# The grand canonical distribution and the grand potential

## The system and the claim

**Student:** Take the conduction electrons in a region of n-type silicon with an ohmic contact attached. Electrons cross the contact, so a canonical partition function at one electron number cannot describe the region. What replaces it?

**Lecturer:** A distribution over the number and the state together. We idealise the ohmic contact as a reservoir that passes energy and electrons in both directions, and we take equilibrium, with no net current. With $N$ electrons the region has energy eigenstates $i$, each counted once. The list of states depends on $N$, and their energies $E_i$ depend on the volume $V$ and on the area $A$ of the region's interfaces. The contact has temperature $T>0$ and chemical potential $\mu$, and $k$ is Boltzmann's constant. The claim is

$$p(N,i)=\frac{e^{-(E_i-\mu N)/kT}}{\Xi},\qquad \Xi=\sum_N e^{\mu N/kT}Q_N,\qquad Q_N=\sum_i e^{-E_i/kT}. \tag{1}$$

We suppose that $\Xi$ and its term-by-term derivatives converge absolutely. Angle brackets denote averages over $p$, the mean energy is $U=\langle E_i\rangle$, and $S$ is the region's entropy. The grand potential $\Omega=-kT\ln\Xi$ then obeys

$$d\Omega=-S\,dT-P\,dV-\langle N\rangle\,d\mu+\gamma\,dA, \tag{2}$$

and, for a region whose properties scale with its size,

$$\Omega=-PV+\gamma A. \tag{3}$$

Without an interface the terms in $A$ are absent.

**Student:** You have not defined $P$ and $\gamma$. And $\mu$ means nothing until you fix a zero of energy.

**Lecturer:** The pressure and the interface tension are defined mechanically, by the mean shift of the levels:

$$P=-\left\langle\left(\frac{\partial E_i}{\partial V}\right)_{A}\right\rangle,\qquad \gamma=\left\langle\left(\frac{\partial E_i}{\partial A}\right)_{V}\right\rangle. \tag{4}$$

As for the zero, add a constant $c$ to the energy of every electron, in the region and in the contact. Then $E_i$ becomes $E_i+cN$ and $\mu$ becomes $\mu+c$, so $E_i-\mu N$ is unchanged. Our energies include the electrostatic energy, which makes $\mu$ the electrochemical potential, or Fermi level, of the contact.

## First route: counting the states of the contact

**Lecturer:** Let region and contact together be isolated, with energy $E_t$ and electron number $N_t$. Take the coupling weak, in the sense that it allows exchange but is left out of the energy balance. Take all states of the whole in a narrow energy window to be equally probable. If $W_R(E,N)$ counts the contact's states in such a window, then

$$p(N,i)=\frac{W_R(E_t-E_i,\,N_t-N)}{W_t}, \tag{5}$$

where $W_t$ is the numerator summed over all $N$ and $i$.

**Student:** Where is the binomial factor for choosing which $N$ electrons sit in the region?

**Lecturer:** There is none. The states of identical electrons are labelled by occupation numbers, and exchanging two electrons makes no new state. A state of the whole is one state of the region paired with one state of the contact, and (5) counts those pairs.

Now define the contact's entropy $S_R=k\ln W_R$, and define its temperature and chemical potential by the derivatives at $(E_t,N_t)$:

$$\frac1T=\frac{\partial S_R}{\partial E},\qquad \frac{\mu}{T}=-\frac{\partial S_R}{\partial N}. \tag{6}$$

Taylor's theorem gives

$$S_R(E_t-E_i,\,N_t-N)=S_R(E_t,N_t)-\frac{E_i-\mu N}{T}+R. \tag{7}$$

**Student:** You are about to drop $R$, although $E_i$ can be many times $kT$.

**Lecturer:** The remainder is controlled by the size of the contact. Let $M$ measure that size, and assume $S_R=M\,s(E/M,N/M)$, with $s$ concave and twice continuously differentiable. Let $M$ grow at fixed $E_t/M$ and $N_t/M$, which keeps $T$ and $\mu$ fixed. Lagrange's form of the remainder is

$$R=\frac{s_{11}E_i^2+2s_{12}E_iN+s_{22}N^2}{2M},$$

where the subscripts on $s$ denote second derivatives at an intermediate point. For each fixed state of the region, $R$ tends to zero as $M\to\infty$, whatever the value of $E_i/kT$.

**Student:** For each fixed state, yes. But the normalisation sums over all states, including those that drain the contact, and there $R$ need not be small.

**Lecturer:** Concavity handles those. A concave function lies below its tangent plane, so $R\le0$. Hence

$$\frac{W_R(E_t-E_i,\,N_t-N)}{W_R(E_t,N_t)}=e^{-(E_i-\mu N)/kT}\,e^{R/k}\le e^{-(E_i-\mu N)/kT}.$$

A state that the contact cannot supply has weight zero and obeys the same bound. Each term is thus bounded by the corresponding term of the convergent sum $\Xi$, and tends to it. By dominated convergence,

$$\frac{W_t}{W_R(E_t,N_t)}\longrightarrow\sum_N\sum_i e^{-(E_i-\mu N)/kT}=\Xi. \tag{8}$$

Divide the numerator and denominator of (5) by $W_R(E_t,N_t)$ and take the limit. The result is (1), with the sum over $i$ at fixed $N$ giving $Q_N$.

**Student:** I want to see that limit in a contact whose states I can count.

**Lecturer:** Assume a model contact with $M$ orbitals at zero energy holding $K=xM$ electrons, and $M$ oscillators holding $J=yM$ quanta of energy $\epsilon$. Then

$$W_R=\binom{M}{K}\binom{M+J-1}{J},$$

and Stirling's formula gives

$$s/k=-x\ln x-(1-x)\ln(1-x)+(1+y)\ln(1+y)-y\ln y.$$

From (6), $e^{\mu/kT}=x/(1-x)$ and $e^{-\epsilon/kT}=y/(1+y)$. Now count directly. Removing one electron multiplies $W_R$ by $K/(M-K+1)$, and removing one quantum multiplies it by $J/(M+J-1)$, with the current values of $K$ and $J$. As $M\to\infty$ these factors tend to $e^{\mu/kT}$ and $e^{-\epsilon/kT}$, as (1) requires.

Take $x=1/5$, $y=1$, and a state of the region with two electrons and energy $3\epsilon$. Its counted weight relative to the empty region, divided by the value from (1), is 0.915 for $M$ = 100 and 0.9991 for $M$ = 10000.

**Student:** That settles the probabilities. But (2) contains an entropy of the region, and you have defined none.

**Lecturer:** Define it as the entropy of the whole, minus that of the contact at its mean energy and mean number:

$$S=k\ln W_t-S_R(E_t-U,\,N_t-\langle N\rangle).$$

In the limit, (8) turns the first term into $S_R(E_t,N_t)+k\ln\Xi$, and (7) turns the second into $S_R(E_t,N_t)-(U-\mu\langle N\rangle)/T$. The contact's entropy cancels:

$$S=k\ln\Xi+\frac{U-\mu\langle N\rangle}{T},\qquad\text{so}\qquad \Omega=U-TS-\mu\langle N\rangle. \tag{9}$$

Now differentiate $\Omega=-kT\ln\Xi$ with respect to each of $T$, $\mu$, $V$ and $A$, holding the other three fixed. Each derivative brings a factor down from the exponent, and division by $\Xi$ makes an average of it:

$$\frac{\partial\Omega}{\partial T}=-k\ln\Xi-\frac{U-\mu\langle N\rangle}{T}=-S,\qquad \frac{\partial\Omega}{\partial\mu}=-\langle N\rangle,$$

$$\frac{\partial\Omega}{\partial V}=\left\langle\frac{\partial E_i}{\partial V}\right\rangle=-P,\qquad \frac{\partial\Omega}{\partial A}=\left\langle\frac{\partial E_i}{\partial A}\right\rangle=\gamma.$$

Together these are (2).

**Student:** A differential does not give you (3). Why should $\Omega$ be proportional to the size?

**Lecturer:** That takes a further premise, additivity. Let the region be a wide slab whose two faces are its interfaces, and join $t$ such slabs edge to edge at the same $T$ and $\mu$. Assume that the edges, and the interactions across the seams, contribute a share of $\ln\Xi$ that vanishes as the slabs become wide. Energies and electron numbers then add. Since no constraint fixes the total number in the slabs, the sum in (1) factorises and $\Xi$ becomes $\Xi^t$. Therefore

$$\Omega(T,\mu,tV,tA)=t\,\Omega(T,\mu,V,A).$$

Subdividing extends this to rational $t$, and continuity to all $t>0$. Differentiate at $t=1$ and use (2):

$$\Omega=V\frac{\partial\Omega}{\partial V}+A\frac{\partial\Omega}{\partial A}=-PV+\gamma A.$$

For blocks of bulk material without interfaces, the same argument gives $\Omega=-PV$.

**Student:** Electrons repel over long distances. Interactions across a seam need not go away.

**Lecturer:** A net charge does violate the premise. A uniform charge density $\rho$ in a cube of side $\ell$ has an electrostatic energy proportional to $(\rho\ell^3)^2/\ell$, hence to $V^{5/3}$, which is not of first degree in $V$. We therefore assume additivity for a region in which the donors cancel the electrons' charge on average. Equations (1) and (2) were obtained without it.

## Second route: maximising the entropy of the region

**Student:** That whole argument rested on counting the contact's states. Can you do without the count?

**Lecturer:** Yes, with different premises. Assign to any distribution over the region's states the Gibbs entropy

$$S[p]=-k\sum_{N,i}p\ln p.$$

Postulate that the equilibrium distribution maximises it, subject to normalisation, to given means $U$ and $\langle N\rangle$, and to no other constraint. Consider the candidate

$$p^*(N,i)=\frac{e^{-bE_i+aN}}{Z},\qquad Z=\sum_{N,i}e^{-bE_i+aN}.$$

Assume that constants $a$ and $b$ exist for which $p^*$ has the given means, and that the two means can be varied independently.

**Student:** Lagrange multipliers would produce that form, but they find a stationary point. It could be a saddle, or one maximum among several.

**Lecturer:** Then compare $p^*$ with every competitor. Let $p$ be normalised and have the same two means. For $u>0$ we have $\ln u\le u-1$, with strict inequality unless $u=1$. Summing over the states with $p>0$,

$$\sum p\ln\frac{p^*}{p}\le\sum(p^*-p)\le0.$$

Rearrange, and insert $\ln p^*=-bE_i+aN-\ln Z$:

$$S[p]\le-k\sum p\ln p^*=k\,(\ln Z+bU-a\langle N\rangle). \tag{10}$$

The right side is the same for all competitors. Equality holds for $p=p^*$ and fails for every other $p$. So $p^*$ is the unique maximum, and the right side of (10) is the equilibrium entropy $S$.

**Student:** So far $a$ and $b$ are numbers fitted to two averages. Nothing connects them with the contact.

**Lecturer:** First find how $S$ changes. Vary $a$, $b$, $V$ and $A$ in $Z$, and use the definitions (4):

$$d\ln Z=-U\,db+\langle N\rangle\,da+b\,(P\,dV-\gamma\,dA).$$

In the differential of the right side of (10), the terms in $da$ and $db$ cancel, leaving

$$dS=k\,\big[\,b\,dU-a\,d\langle N\rangle+b\,P\,dV-b\,\gamma\,dA\,\big]. \tag{11}$$

Now describe the contact by thermodynamics alone. At fixed volume its entropy obeys $T\,dS_R=dU_R-\mu\,dN_R$. Transfer energy and electrons at fixed $V$ and $A$, so that $dU_R=-dU$ and $dN_R=-d\langle N\rangle$. Take the two entropies to add. By the second law their sum is stationary at equilibrium:

$$0=dS+dS_R=\left(kb-\frac1T\right)dU-\left(ka-\frac{\mu}{T}\right)d\langle N\rangle.$$

The two transfers are independent, so $b=1/kT$ and $a=\mu/kT$. Then $Z=\Xi$, and $p^*$ is the distribution (1).

**Student:** And you get the grand potential without borrowing (9)?

**Lecturer:** With these values of $a$ and $b$, the equality in (10) reads $TS=kT\ln\Xi+U-\mu\langle N\rangle$. That is $\Omega=U-TS-\mu\langle N\rangle$, derived afresh, and it shows that the Gibbs entropy equals the entropy we defined by counting. Equation (11) becomes

$$dU=T\,dS-P\,dV+\mu\,d\langle N\rangle+\gamma\,dA.$$

Subtract $d(TS)+d(\mu\langle N\rangle)$ from both sides. The terms in $dS$ and $d\langle N\rangle$ cancel, and (2) remains.

For (3), assume that the maximum entropy is extensive:

$$S(tU,t\langle N\rangle,tV,tA)=t\,S(U,\langle N\rangle,V,A).$$

Differentiate at $t=1$, reading the four partial derivatives from (11):

$$TS=U-\mu\langle N\rangle+PV-\gamma A.$$

Hence $U-TS-\mu\langle N\rangle=-PV+\gamma A$, which is (3).

## The interface term in a slab

**Student:** Both routes assumed the scaling behind (3). Show me electrons for which it comes out of $\Xi$, with a nonzero $\gamma$.

**Lecturer:** Take a model of the n-type region: independent electrons in a flat band, with their charge taken as cancelled by the donors. Assume an isotropic mass $m$ = 0.3 $m_e$ and a combined spin and valley degeneracy $g$ = 12. Measure energies from the conduction band edge. The slab has thickness $L$ between hard walls and square faces of side $w$, so $V=w^2L$ and $A=2w^2$. Treat the in-plane wave vector $\boldsymbol\kappa$ as continuous. The orbital energies are

$$\varepsilon=\frac{\hbar^2\kappa^2}{2m}+\frac{h^2\nu^2}{8mL^2},\qquad \nu=1,2,\dots$$

Each orbital holds zero or one electron, so (1) factorises into $\Xi=\prod(1+ze^{-\varepsilon/kT})$, with $z=e^{\mu/kT}$. For $z<1$ define

$$\lambda=\frac{h}{\sqrt{2\pi mkT}},\qquad f_r(z)=\sum_{l\ge1}\frac{(-1)^{l+1}z^l}{l^r}.$$

Expand each logarithm in $\ln\Xi$ in powers $z^l$. The Gaussian integral with measure $w^2d^2\kappa/(2\pi)^2$ gives $w^2/(l\lambda^2)$, and so

$$\Omega=-\frac{gkTw^2}{\lambda^2}\sum_{\nu\ge1}f_2\!\left(ze^{-\pi\lambda^2\nu^2/4L^2}\right). \tag{12}$$

At fixed $L$ this is proportional to $w^2$, so it has the assumed scaling.

**Student:** But it is not visibly linear in $L$. Your $P$ and $\gamma$ could depend on the thickness.

**Lecturer:** They can, since homogeneity allows a dependence on $V/A$. To separate the faces, apply Poisson's summation formula to the term in $z^l$:

$$\sum_{\nu\ge1}e^{-\pi l\lambda^2\nu^2/4L^2}=\frac{L}{\lambda\sqrt l}-\frac12+\frac{2L}{\lambda\sqrt l}\sum_{\nu'\ge1}e^{-4\pi\nu'^2L^2/l\lambda^2}.$$

The last term vanishes as $L/\lambda\to\infty$. In that limit the first two terms give $\Omega=-PV+\gamma A$, with coefficients that depend on $T$ and $\mu$ alone:

$$P=\frac{gkT}{\lambda^3}f_{5/2}(z),\qquad \gamma=\frac{gkT}{4\lambda^2}f_2(z). \tag{13}$$

The tension is positive because the walls remove half a term from the sum over $\nu$. Since $z\,df_r/dz=f_{r-1}$ and $f_1=\ln(1+z)$, equation (2) gives

$$\langle N\rangle=nV-\frac{gA}{4\lambda^2}\ln(1+z),\qquad n=\frac{g}{\lambda^3}f_{3/2}(z), \tag{14}$$

where $n$ is the bulk density.

Take $T$ = 300 K, $L$ = 20 nm and $w$ = 100 nm, and let the contact set $\mu$ so that $n$ = 5 × 10¹⁸ cm$^{-3}$. The model then has $\lambda$ = 7.86 nm, $z$ = 0.217 and $\mu$ = −39.5 meV. From (13), $P$ = 2.14 × 10⁴ Pa and $\gamma$ = 4.15 × 10⁻⁵ J/m². Thus $PV$ = 26.8 eV and $\gamma A$ = 5.18 eV, which give $\Omega$ = −21.6 eV. Direct summation of (12) agrees with this to better than one part in a million. By (14) the slab holds on average 809 electrons, against $nV$ = 1000.

To separate the faces we dropped the last term of Poisson's formula, and the plot tests that step by comparing the sum (12) with $-PV+\gamma A$ from (13) in thinner slabs, at $T$ = 300 K, $w$ = 100 nm and $\mu$ = −39.5 meV. The two have merged by the time $L$ reaches $\lambda$ = 7.86 nm, and from there on they lie a constant $\gamma A$ = 5.18 eV above the bulk term $-PV$. In the thinnest slabs confinement empties the levels and the sum tends to zero from below, whereas the limiting form fails, turning positive below $L$ = 3.9 nm.

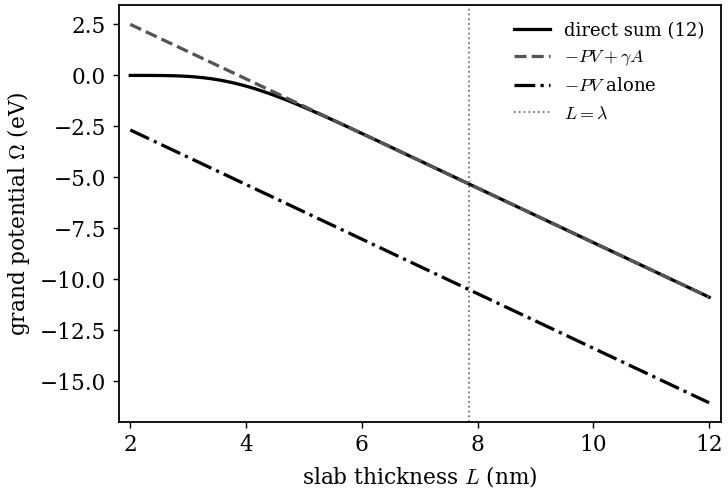

**Student:** You left out the valence band, and the contact can take electrons from that too.

**Lecturer:** The model keeps it full, and (1) bounds the chance of a vacancy. A valence orbital lies at least the gap $E_g$ below the conduction band edge, so it is empty with probability at most $1/(1+e^{(\mu+E_g)/kT})$. With the compiled silicon gap of 1.12 eV at room temperature (Wing 2021) and the model's $\mu$, that bound is 7.1 × 10⁻¹⁹.

## What each route assumes

**Student:** The two routes reach the same equations. Which premises do they share, and which differ?

**Lecturer:** Both assume equilibrium, conservation of energy and electron number in the exchange, and a coupling weak enough that the region has its own levels. Both use the mechanical definitions (4) and the convergence of $\Xi$ and its derivatives. They differ as follows.

| | Counting | Maximum entropy |
|---|---|---|
| Statistical postulate | Equal probabilities for the states of the isolated whole | Greatest Gibbs entropy at given $U$ and $\langle N\rangle$ |
| Contact | Smooth, concave, extensive entropy, with $M\to\infty$ | A thermodynamic body with given $T$ and $\mu$ |
| Origin of $T$ and $\mu$ in (1) | Derivatives of the contact's state count | Multipliers fixed by stationary total entropy |
| Entropy of the region | Total entropy minus the contact's | Postulated as $-k\sum p\ln p$ |
| Extra premise for (3) | Additivity of $\ln\Xi$ | Extensivity of $S$ |

**Student:** The second route did not take the contact to be large. Yet our count at finite $M$ departed from (1). Isn't that a contradiction?

**Lecturer:** No, because the second route postulates that the two means are the sole constraints, and a finite contact imposes more. For instance, it forbids $N>N_t$, whereas (1) gives a positive probability to every state of the region. The first route derives that such restrictions drop out as $M\to\infty$, and the second excludes them from the start.

**Student:** And does either route need the region to be large?

**Lecturer:** Not for (1) and (2), since no step in their derivation used the region's size. By the first route they hold for a single orbital weakly coupled to the contact as well as for the slab. The size of the region enters with the scaling premise, which turns the differential (2) into $\Omega=-PV+\gamma A$, or into $\Omega=-PV$ when there is no interface.